# The Fermi-surface area sum rule for $\rho\lambda$ in a one-band tetragonal conductor

## Problem

A CuAl$_2$ interconnect is represented by a homogeneous, unbounded model conductor of tetragonal symmetry, with the fourfold axis $c$ along $z$ and two equivalent axes $a$ along $x$ and $y$. All band and scattering parameters are assumed, so each number below belongs to the model and is not a property of the compound. The descriptor to be calculated is the product $\rho_i\lambda$ of the resistivity along principal axis $i$ and the mean free path.

The premises are the following.

- **P1.** Independent electrons of charge $-e$ occupy spin-degenerate bands $E(\mathbf k)$. The group velocity $\mathbf v=\nabla_{\mathbf k}E/\hbar$ does not vanish on the Fermi surface.
- **P2.** The response is linear in a uniform, static electric field. There is no magnetic field, and the Fermi function is taken at zero temperature.
- **P3.** Scattering is described by the Boltzmann equation with a relaxation time $\tau(\mathbf k)$. The vector mean free path $\boldsymbol\Lambda=\tau\mathbf v$ is therefore parallel to the velocity.
- **P4.** The length $|\boldsymbol\Lambda|=\lambda$ is the same at every point of the Fermi surface.

Wave vectors include the factor $2\pi$, so a state has the plane-wave factor $e^{i\mathbf k\cdot\mathbf r}$. The Fermi-surface area $S_F$ is measured in $\mathbf k$ space and has the dimension of an inverse length squared. Each sheet is counted once in $S_F$, and the spin factor 2 is written separately.

**(a)** Reduce the conductivity tensor to an integral over the Fermi surface.

**(b)** Set up the smallest parabolic model with tetragonal anisotropy, and find its velocity, surface normal and area element.

**(c)** Calculate $1/(\rho_a\lambda)$, $1/(\rho_c\lambda)$ and $S_F$ in closed form, and find the relation between them.

**(d)** Evaluate the results for an assumed electron density $N$ = 5 × 10²² cm$^{-3}$, assumed masses $m_a$ = 1 $m_e$ and $m_c$ = 4 $m_e$, where $m_e$ is the free-electron mass, and an assumed mean free path $\lambda$ = 10 nm.

**(e)** Change the speeds without changing the Fermi surface, and determine the effect on the descriptor.

**(f)** Prove the general sum rule and compare it with the model.

**(g)** Replace P4 by a constant relaxation time, and determine which results survive.

## Solution

### (a) Conductivity as a surface integral

In a field $\boldsymbol{\mathcal E}$, the linearised Boltzmann equation under P3 gives the departure from the equilibrium distribution $f_0$ as

$$
\delta f=-e\,\tau\,(\mathbf v\cdot\boldsymbol{\mathcal E})\left(-\frac{\partial f_0}{\partial E}\right).
$$

The current density is $\mathbf j=-2e\int \mathbf v\,\delta f\,d^3k/(2\pi)^3$, where the 2 counts spin. By P2, $-\partial f_0/\partial E=\delta(E-E_F)$, with $E_F$ the Fermi energy. One band thus contributes

$$
\sigma_{ij}=\frac{2e^2}{(2\pi)^3}\int d^3k\;\tau\,v_iv_j\,\delta(E-E_F). \tag{1}
$$

Two constant-energy surfaces that differ by $dE$ lie a distance $dE/(\hbar|\mathbf v|)$ apart, so $d^3k=dS\,dE/(\hbar|\mathbf v|)$. The velocity is a gradient of $E$, and hence $\mathbf n=\mathbf v/|\mathbf v|$ is the unit normal of the Fermi surface. Integration over the energy gives

$$
\sigma_{ij}=C\int dS\;\tau|\mathbf v|\;n_in_j,\qquad C=\frac{e^2}{4\pi^3\hbar}. \tag{2}
$$

The constant has the value $C$ = 1.963 × 10⁻⁶ Ω$^{-1}$. Under P4 the factor $\tau|\mathbf v|=\lambda$ can be taken outside the integral:

$$
\frac{\sigma_{ij}}{\lambda}=C\,A_{ij},\qquad A_{ij}=\int dS\;n_in_j. \tag{3}
$$

Of the two powers of the speed in Eq. (1), one has cancelled against the density of states and the other has been absorbed in $\lambda$. The tensor $A_{ij}$ is fixed by the geometry of the surface.

### (b) The one-band model

A metal needs at least one partly filled band, so we take one band whose energy is a quadratic form in $\mathbf k$. The fourfold rotation $(k_x,k_y,k_z)\to(-k_y,k_x,k_z)$ must leave this form unchanged. That condition removes the mixed terms and makes the coefficients of $k_x^2$ and $k_y^2$ equal. Two parameters remain:

$$
E(\mathbf k)=\frac{\hbar^2(k_x^2+k_y^2)}{2m_a}+\frac{\hbar^2k_z^2}{2m_c}. \tag{4}
$$

The model is a continuum, so $\mathbf k$ is not restricted by a zone boundary. We take $m_c>m_a>0$. The Fermi surface is then a prolate spheroid with semi-axes $k_a=\sqrt{2m_aE_F}/\hbar$ and $k_c=\sqrt{2m_cE_F}/\hbar$. Its axial ratio $r$ and eccentricity $\varepsilon$ are

$$
r=\frac{k_c}{k_a}=\sqrt{\frac{m_c}{m_a}},\qquad \varepsilon^2=1-\frac1{r^2}.
$$

The enclosed volume is $4\pi k_a^2k_c/3$, and with two spin states per wave vector the electron density is

$$
N=\frac{k_a^2k_c}{3\pi^2}. \tag{5}
$$

Describe the surface by $u\in[-1,1]$ and $\varphi\in[0,2\pi)$, with the abbreviation $s=\sqrt{1-u^2}$:

$$
\mathbf k=(k_as\cos\varphi,\;k_as\sin\varphi,\;k_cu).
$$

The equator is $u=0$ and the poles are $u=\pm1$. The cross product of the two tangent vectors is

$$
\partial_\varphi\mathbf k\times\partial_u\mathbf k=k_ak_c\,(s\cos\varphi,\;s\sin\varphi,\;u/r).
$$

Its length gives the area element,

$$
dS=k_ak_c\,w\,du\,d\varphi,\qquad w=\sqrt{1-\varepsilon^2u^2}. \tag{6}
$$

Differentiating Eq. (4) and writing $v_a=\hbar k_a/m_a$ gives

$$
\mathbf v=v_a\,(s\cos\varphi,\;s\sin\varphi,\;u/r),\qquad |\mathbf v|=v_aw,
$$

$$
\mathbf n=\frac1w\,(s\cos\varphi,\;s\sin\varphi,\;u/r). \tag{7}
$$

The speed falls from $v_a$ at the equator to $v_c=v_a/r$ at the poles. To satisfy P4, the relaxation time must vary over the surface as $\tau=\lambda/(v_aw)$.

### (c) Closed-form solution

Insert Eqs. (6) and (7) into Eq. (3). The off-diagonal elements contain $\cos\varphi$, $\sin\varphi$ or their product, each of which integrates to zero over a full turn. Therefore $x$, $y$ and $z$ are principal axes, and $\rho_i=1/\sigma_{ii}$ along them.

Both $\cos^2\varphi$ and $\sin^2\varphi$ integrate to $\pi$. With $A_a=A_{xx}=A_{yy}$ and $A_c=A_{zz}$,

$$
A_a=\pi k_ak_c\int_{-1}^{1}\frac{1-u^2}{w}\,du,\qquad
A_c=2\pi k_ak_c\,(1-\varepsilon^2)\int_{-1}^{1}\frac{u^2}{w}\,du.
$$

The substitution $\varepsilon u=\sin\theta$ turns $w$ into $\cos\theta$ and $du/w$ into $d\theta/\varepsilon$. The two integrals needed are then

$$
J_0=\int_{-1}^{1}\frac{du}{w}=\frac{2\arcsin\varepsilon}{\varepsilon},
$$

$$
J_2=\int_{-1}^{1}\frac{u^2\,du}{w}=\frac{\arcsin\varepsilon-\varepsilon\sqrt{1-\varepsilon^2}}{\varepsilon^3}.
$$

The inverse descriptors are

$$
\frac1{\rho_a\lambda}=CA_a=\pi Ck_ak_c\,(J_0-J_2), \tag{8}
$$

$$
\frac1{\rho_c\lambda}=CA_c=2\pi Ck_ak_c\,(1-\varepsilon^2)\,J_2. \tag{9}
$$

The area follows from Eq. (6) without reference to transport. The same substitution gives

$$
S_F=2\pi k_ak_c\int_{-1}^{1}w\,du=2\pi k_ak_c\left(\sqrt{1-\varepsilon^2}+\frac{\arcsin\varepsilon}{\varepsilon}\right). \tag{10}
$$

Now add the contributions of the three axes, counting the $a$ direction twice:

$$
2A_a+A_c=2\pi k_ak_c\left[J_0-J_2+(1-\varepsilon^2)J_2\right]=2\pi k_ak_c\,(J_0-\varepsilon^2J_2).
$$

The closed forms of $J_0$ and $J_2$ give

$$
J_0-\varepsilon^2J_2=\frac{2\arcsin\varepsilon}{\varepsilon}-\frac{\arcsin\varepsilon}{\varepsilon}+\sqrt{1-\varepsilon^2},
$$

which is the bracket of Eq. (10). Hence $2A_a+A_c=S_F$ for every eccentricity, and

$$
\boxed{\;\frac{2}{\rho_a\lambda}+\frac{1}{\rho_c\lambda}=\frac{e^2S_F}{4\pi^3\hbar}\;} \tag{11}
$$

Two limits show how the area is shared between the axes. For $\varepsilon\to0$ the surface becomes a sphere of radius $k_0$, with $J_0\to2$ and $J_2\to2/3$. Each axis then receives one third of the area $S_0=4\pi k_0^2$, and the descriptor is

$$
\rho_0\lambda=\frac{3}{CS_0}=\frac{3\pi^2\hbar}{e^2k_0^2}. \tag{12}
$$

For $\varepsilon\to1$ the spheroid becomes a needle, with $J_0\to\pi$ and $J_2\to\pi/2$. The shares tend to $A_a/S_F=1/2$ and $A_c/S_F=0$, so the two transverse axes take up the whole sum.

### (d) Numerical values

The assumed masses give $r=2$, $\varepsilon=\sqrt3/2$ and $\arcsin\varepsilon=\pi/3$. Equations (8) to (10) reduce to

$$
A_a=\left(\frac{8\pi^2}{9\sqrt3}+\frac{4\pi}{3}\right)k_a^2,\qquad
A_c=\left(\frac{8\pi^2}{9\sqrt3}-\frac{2\pi}{3}\right)k_a^2,
$$

$$
S_F=\left(\frac{8\pi^2}{3\sqrt3}+2\pi\right)k_a^2.
$$

In $2A_a+A_c$ the three equal terms in $\pi^2$ add up to the first term of $S_F$. The remaining terms give $8\pi/3-2\pi/3=2\pi$, which is the second.

Equation (5) yields $k_a=(3\pi^2N/r)^{1/3}$ = 9.05 nm$^{-1}$ and $k_c$ = 18.1 nm$^{-1}$. The Fermi energy is 3.12 eV. The transport quantities are as follows, with the assumed $\lambda$ entering in the last row alone.

| Quantity | Each $a$ axis | $c$ axis |
|---|---|---|
| $A_i$ (nm$^{-2}$) | 757.2 | 243.1 |
| Share $A_i/S_F$ | 0.431 | 0.138 |
| $1/(\rho_i\lambda)$ (Ω$^{-1}$ m$^{-2}$) | 1.486 × 10¹⁵ | 4.771 × 10¹⁴ |
| $\rho_i\lambda$ (Ω m$^2$) | 6.73 × 10⁻¹⁶ | 2.10 × 10⁻¹⁵ |
| $\rho_i$ (Ω m) | 6.73 × 10⁻⁸ | 2.10 × 10⁻⁷ |

The left side of Eq. (11), formed from the third row, is 3.449 × 10¹⁵ Ω$^{-1}$ m$^{-2}$. Equation (10) gives $S_F$ = 1758 nm$^{-2}$, so the right side is $CS_F$ = 3.449 × 10¹⁵ Ω$^{-1}$ m$^{-2}$, the same value.

The resistivity anisotropy is

$$
\frac{\rho_c}{\rho_a}=\frac{A_a}{A_c}=\frac{4\pi+6\sqrt3}{4\pi-3\sqrt3},
$$

which equals 3.12 and is smaller than the mass ratio $m_c/m_a$.

A sphere holding the same electron density has $k_0=(3\pi^2N)^{1/3}$ = 11.4 nm$^{-1}$. By Eq. (12) its descriptor is $\rho_0\lambda$ = 9.36 × 10⁻¹⁶ Ω m$^2$, which lies between the two values of the spheroid. The spheroid has the larger area, with $S_F/S_0$ = 1.077, and its sum over the three axes is larger by the same factor. The electron density therefore does not determine the sum.

The plot below shows $1/(\rho_a\lambda)$, $1/(\rho_c\lambda)$ and the sum $2/(\rho_a\lambda)+1/(\rho_c\lambda)=CS_F$ against the mass ratio $m_c/m_a$, at the fixed density $N$ = 5 × 10²² cm$^{-3}$. At equal masses the surface is a sphere, and each axis carries one third of the sum. As the spheroid lengthens, the sum grows with the area, the share of each $a$ axis approaches one half, and the contribution of the $c$ axis falls towards zero.

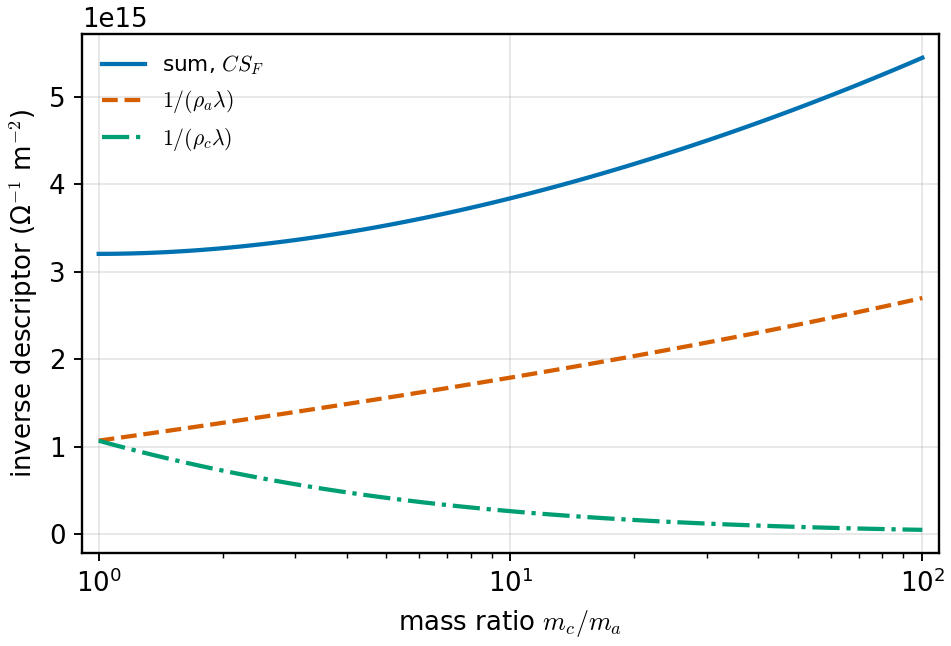

### (e) Changing the speeds at fixed Fermi surface

Let $g(\mathbf k)$ be a smooth, positive function, and define a new band by

$$
\tilde E(\mathbf k)-E_F=g(\mathbf k)\,\bigl[E(\mathbf k)-E_F\bigr]. \tag{13}
$$

Since $g>0$, the differences $\tilde E-E_F$ and $E-E_F$ have the same sign at every $\mathbf k$. The occupied region, the density and the Fermi surface are thus unchanged. The gradient of Eq. (13) is $g\nabla E+(E-E_F)\nabla g$, and its second term vanishes on the Fermi surface. There $\tilde{\mathbf v}=g\mathbf v$, so the speed is multiplied by $g$ while the normal stays the same.

A choice that preserves the tetragonal symmetry is

$$
g=g_0\left(1+b\,\frac{k_z^2}{k_c^2}\right),\qquad g_0>0,\quad b\ge0.
$$

The speed on the Fermi surface becomes $g_0v_aw\,(1+bu^2)$. Band I is the original band, with $g_0=1$ and $b=0$. Band II has an assumed $g_0$ = 0.5 and $b=0$, which doubles both masses. Band III has $g_0=1$ and an assumed $b$ = 5. The table gives the speeds and the relaxation times $\lambda/|\tilde{\mathbf v}|$ that P4 requires.

| Band | Speed at equator (m/s) | Speed at pole (m/s) | $\tau$ at equator (fs) | $\tau$ at pole (fs) |
|---|---|---|---|---|
| I | 1.05 × 10⁶ | 5.24 × 10⁵ | 9.55 | 19.1 |
| II | 5.24 × 10⁵ | 2.62 × 10⁵ | 19.1 | 38.2 |
| III | 1.05 × 10⁶ | 3.14 × 10⁶ | 9.55 | 3.18 |

In Eq. (1), the product $v_iv_j$ gains a factor $g^2$. The relaxation time gains a factor $1/g$ by P4, and the delta function gains another, because $\delta(gx)=\delta(x)/g$. The three factors cancel at each point of the surface. All three bands therefore have the values of $\rho_a\lambda$ and $\rho_c\lambda$ found in part (d), and the same sum.

In band III the electrons at the poles are faster than those at the equator, the reverse of band I, yet $c$ remains the more resistive axis. Under P4 the anisotropy is set by the orientation of the surface elements.

### (f) The general statement

Take any number of bands obeying P1 to P4, with one common $\lambda$ and Fermi sheets of any shape. For a periodic crystal the sheets are taken within one Brillouin zone. The currents of the bands add, so Eq. (3) holds with the integral extended over all sheets. Because $\mathbf n$ is a unit vector,

$$
\operatorname{Tr}A=\int dS\,(n_x^2+n_y^2+n_z^2)=\int dS=S_F.
$$

The tensor $A$ is real and symmetric, so it has three orthogonal principal axes. Along these, $1/\rho_i$ is the eigenvalue $\sigma_i=C\lambda A_i$. The trace is the sum of the eigenvalues, which proves

$$
\boxed{\;\sum_{i=1}^{3}\frac1{\rho_i\lambda}=\frac{e^2S_F}{4\pi^3\hbar}\;} \tag{14}
$$

under P1 to P4. The proof uses neither a crystal symmetry nor the magnitudes of the velocities.

**Comparison with the model.** Equation (11) is Eq. (14) with two equal eigenvalues. The normalisation of $\mathbf n$ appears in the model as $(1-u^2)+u^2/r^2=w^2$. Dividing this by $w$ and integrating over $u$ gives $J_0-\varepsilon^2J_2=\int_{-1}^{1} w\,du$, the identity found in part (c). The general rule fixes the total, while Eqs. (8) and (9) supply its division between the axes.

**Consequences.** By Eq. (14), the harmonic mean of the three descriptors is $3/(CS_F)$, which is 8.70 × 10⁻¹⁶ Ω m$^2$ in the model. At least one principal axis has a descriptor at or below this mean, and at least one has a descriptor at or above it.

Each $A_i$ is an integral of a square and cannot be negative. For a tetragonal conductor, $2A_a+A_c=S_F$ therefore implies

$$
\rho_a\lambda\ge\frac{2}{CS_F},\qquad \rho_c\lambda\ge\frac{1}{CS_F}.
$$

The first bound is 5.80 × 10⁻¹⁶ Ω m$^2$ in the model, below the calculated 6.73 × 10⁻¹⁶ Ω m$^2$. The ratio of $\rho_a\lambda$ to its bound tends to 1 in the needle limit of part (c).

**The need for principal axes.** The trace of $\sigma$ is the same in every orthonormal frame, but the inverse of a diagonal element of the resistivity tensor need not be a diagonal element of $\sigma$. Rotate the frame by $\pi/4$ about $y$. The diagonal resistivities become $\rho'_{xx}=\rho'_{zz}=(\rho_a+\rho_c)/2$ and $\rho'_{yy}=\rho_a$, so

$$
\sum_i\frac1{\rho'_{ii}}=\sigma_a+\frac{4\sigma_a\sigma_c}{\sigma_a+\sigma_c}=C\lambda S_F-\frac{(\sigma_a-\sigma_c)^2}{\sigma_a+\sigma_c}.
$$

In the model this sum falls short of $C\lambda S_F$ by 15.0 %. The shortfall vanishes when $\sigma_a=\sigma_c$.

### (g) Constant relaxation time

Keep P1 to P3 and let $\tau$ be constant. Equation (2) still holds, but the length $\tau|\tilde{\mathbf v}|=\tau g_0v_aw(1+bu^2)$ now stays inside the integral. Its factor $w$ and that of $dS$ cancel the $1/w^2$ in $n_in_j$, leaving polynomial integrals:

$$
\sigma_a=\pi C\tau g_0v_ak_ak_c\int_{-1}^{1}(1-u^2)(1+bu^2)\,du,
$$

$$
\sigma_c=\frac{2\pi C\tau g_0v_ak_ak_c}{r^2}\int_{-1}^{1}u^2(1+bu^2)\,du.
$$

The integrals equal $\tfrac43(1+b/5)$ and $\tfrac23(1+3b/5)$. With Eq. (5) and $v_a=\hbar k_a/m_a$,

$$
\sigma_a=\frac{Ne^2\tau}{m_a}\,g_0\left(1+\frac b5\right),\qquad
\sigma_c=\frac{Ne^2\tau}{m_c}\,g_0\left(1+\frac{3b}5\right). \tag{15}
$$

The anisotropy $\rho_c/\rho_a=r^2(5+b)/(5+3b)$ now depends on $b$, although the Fermi surface does not. The independence of the individual axes from the distribution of speeds is therefore lost without P4.

The trace of Eq. (2), however, gives for any $\tau(\mathbf k)$

$$
\sum_i\frac1{\rho_i\bar\lambda}=CS_F,\qquad \bar\lambda=\frac1{S_F}\int dS\;\tau|\mathbf v|. \tag{16}
$$

For the bands of part (e) at constant $\tau$, this area-weighted mean free path follows from the integral of $w^2(1+bu^2)$:

$$
\bar\lambda=\frac{2\pi k_ak_c\,\tau g_0v_a}{S_F}\left[2+\frac{2b}{3}-\varepsilon^2\left(\frac23+\frac{2b}{5}\right)\right]. \tag{17}
$$

With an assumed $\tau$ = 10 fs, Eqs. (15) and (17) give the following values.

| Band | $\rho_a$ (Ω m) | $\rho_c/\rho_a$ | $\bar\lambda$ (nm) | $\sum_i1/(\rho_i\bar\lambda)$ (Ω$^{-1}$ m$^{-2}$) |
|---|---|---|---|---|
| I | 7.10 × 10⁻⁸ | 4 | 9.19 | 3.449 × 10¹⁵ |
| II | 1.42 × 10⁻⁷ | 4 | 4.60 | 3.449 × 10¹⁵ |
| III | 3.55 × 10⁻⁸ | 2 | 20.4 | 3.449 × 10¹⁵ |

The last column equals $CS_F$ of part (d) in each row. Under P1 to P3, the area thus fixes the sum when the mean free path is defined as the area average in Eq. (16). With P4 added, $\bar\lambda=\lambda$, and each of the three descriptors $\rho_i\lambda$ is separately fixed by the geometry of the Fermi surface.